# How the 4s level of Cu-like W$^{45+}$ responds

## The equations

Use atomic units, a point nucleus with $Z$ = 74, Coulomb repulsion between electrons, and energies without rest mass. The 4s electron ($a$, $\kappa=-1$) moves in the field of the closed shells $n=1,2,3$, whose subshells $b$ hold $q_b=2j_b+1$ electrons. Take all spinors as eigenfunctions of the core's Hermitian Fock operator, so that no off-diagonal multipliers appear.

Write them as $r^{-1}(P\chi_{\kappa m},\,iQ\chi_{-\kappa m})$, with $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_{\kappa m}=-\chi_{-\kappa m}$. With $r_<$ and $r_>$ the smaller and larger of $r,r'$, define

$$\rho_{ab}=P_aP_b+Q_aQ_b,\qquad Y^k(ab;r)=r\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\rho_{ab}(r')\,dr'.$$

For an s electron, angular integration leaves the exchange multipole $k=l_b$:

$$V=-\frac Zr+\sum_b q_b\frac{Y^0(bb;r)}r,\qquad \binom{X_P}{X_Q}=\sum_b\frac{q_b}{2(2l_b+1)}\frac{Y^{l_b}(ab;r)}r\binom{P_b}{Q_b}.$$

Its energy is

$$\varepsilon=\int_0^\infty\left[2cQ\left(P'+\frac{\kappa P}r\right)-2c^2Q^2+V\rho_{aa}-PX_P-QX_Q\right]dr.$$

Varying $Q$ and $P$ under $\int\rho_{aa}\,dr=1$ gives the radial Dirac–Hartree–Fock equations:

$$P'+\frac\kappa rP=\left(2c+\frac{\varepsilon-V}c\right)Q+\frac{X_Q}c,$$

$$Q'-\frac\kappa rQ=-\frac{\varepsilon-V}cP-\frac{X_P}c.$$

Keep the core's radial functions frozen. Since $\varepsilon$ is stationary, its first-order response follows from changing the integrand at fixed $P,Q$.

## A model for the sizes

Take the spinors from a potential $-\zeta/r$ that replaces $V$ and exchange, with $\zeta=Z-S$ and an assumed screening constant $S$ = 22. All energies below are this model's. The Dirac–Coulomb $n$s solutions are

$$\binom PQ\propto\pm\sqrt{1\pm w}\;x^\gamma e^{-x/2}\left[(N+1)M(-\nu,2\gamma+1,x)\mp\nu M(1-\nu,2\gamma+1,x)\right].$$

Upper signs belong to $P$, $M$ is Kummer's function, $\nu=n-1$, $\gamma=\sqrt{1-\zeta^2/c^2}$, $N=\sqrt{\nu^2+2\nu\gamma+1}$, $w=(\nu+\gamma)/N$ and $x=2\zeta r/N$. For 4s, $\varepsilon=c^2(w-1)$ = −2371 eV.

## Change 1: add one nuclear charge

*Predict: which way does the level move, and how far?*

**Reasoning.** Here $\delta V=-1/r$, so the level drops by $\langle1/r\rangle$. The nonrelativistic value $\zeta/16$ suggests 88.4 eV.

**Calculation.** The Hellmann–Feynman theorem gives

$$\langle1/r\rangle=-\frac{\partial\varepsilon}{\partial\zeta}=\frac{\zeta(3\gamma+1)}{\gamma N^3},$$

a drop of 94.2 eV, larger than the nonrelativistic estimate.

## Change 2: lower $c$ by the fraction 0.01

*Predict: does stronger relativity bind or loosen the electron?*

**Reasoning.** Expansion gives $\varepsilon=-\zeta^2/32-13\zeta^4/(2048c^2)+\dots$ The negative second term grows as $c$ falls, suggesting a drop of 1.35 eV.

**Calculation.** Differentiate the energy integral, then use the model's scaling $\varepsilon=c^2f(\zeta/c)$:

$$c\frac{\partial\varepsilon}{\partial c}=\int_0^\infty\left[2cQ\left(P'-\frac Pr\right)-4c^2Q^2\right]dr=2\varepsilon+\zeta\langle1/r\rangle.$$

This equals 154 eV, so the level drops by 1.54 eV.

The nuclear charge $Z$ sets how good the two estimates are, as the plot of each calculated drop divided by its estimate shows, with $S$ held at 22. Both ratios approach 1 for small $\zeta/c$ and rise with $Z$, faster for the change in $c$. At tungsten they are 1.06 for Change 1 and 1.14 for Change 2.

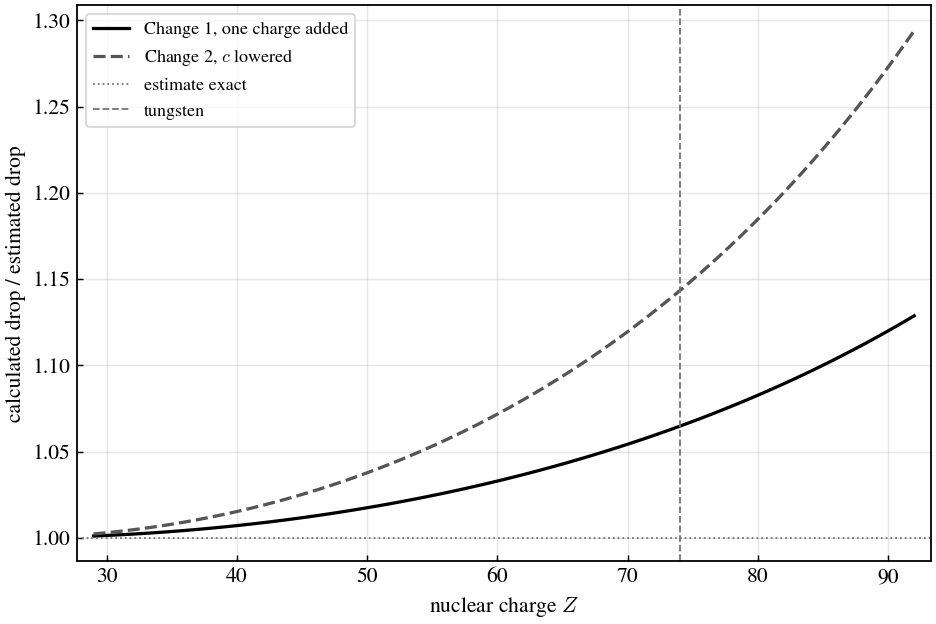

## Change 3: remove both 1s electrons

*Predict: is this worth two extra nuclear charges, more, or less?*

**Reasoning.** Deleting $b=1s$ from $V$ and $X$ gives $\delta\varepsilon=-2F^0+G^0$, where

$$F^0=\int_0^\infty\rho_{aa}\frac{Y^0(bb;r)}r\,dr,\qquad G^0=\int_0^\infty\rho_{ab}\frac{Y^0(ab;r)}r\,dr.$$

Because $Y^0(bb;r)<1$, we have $F^0<\langle1/r\rangle$. The exchange integral is positive, being twice a Coulomb self-energy, and the Cauchy–Schwarz inequality gives $G^0\le F^0$. The level therefore drops, but by less than $2\langle1/r\rangle$ = 188 eV.

**Calculation.** The model's orthogonal 1s and 4s spinors give $F^0$ = 85.6 eV and $G^0$ = 3.78 eV. The level drops by 167 eV, so to first order the 1s pair screens 1.78 nuclear charges from the 4s electron.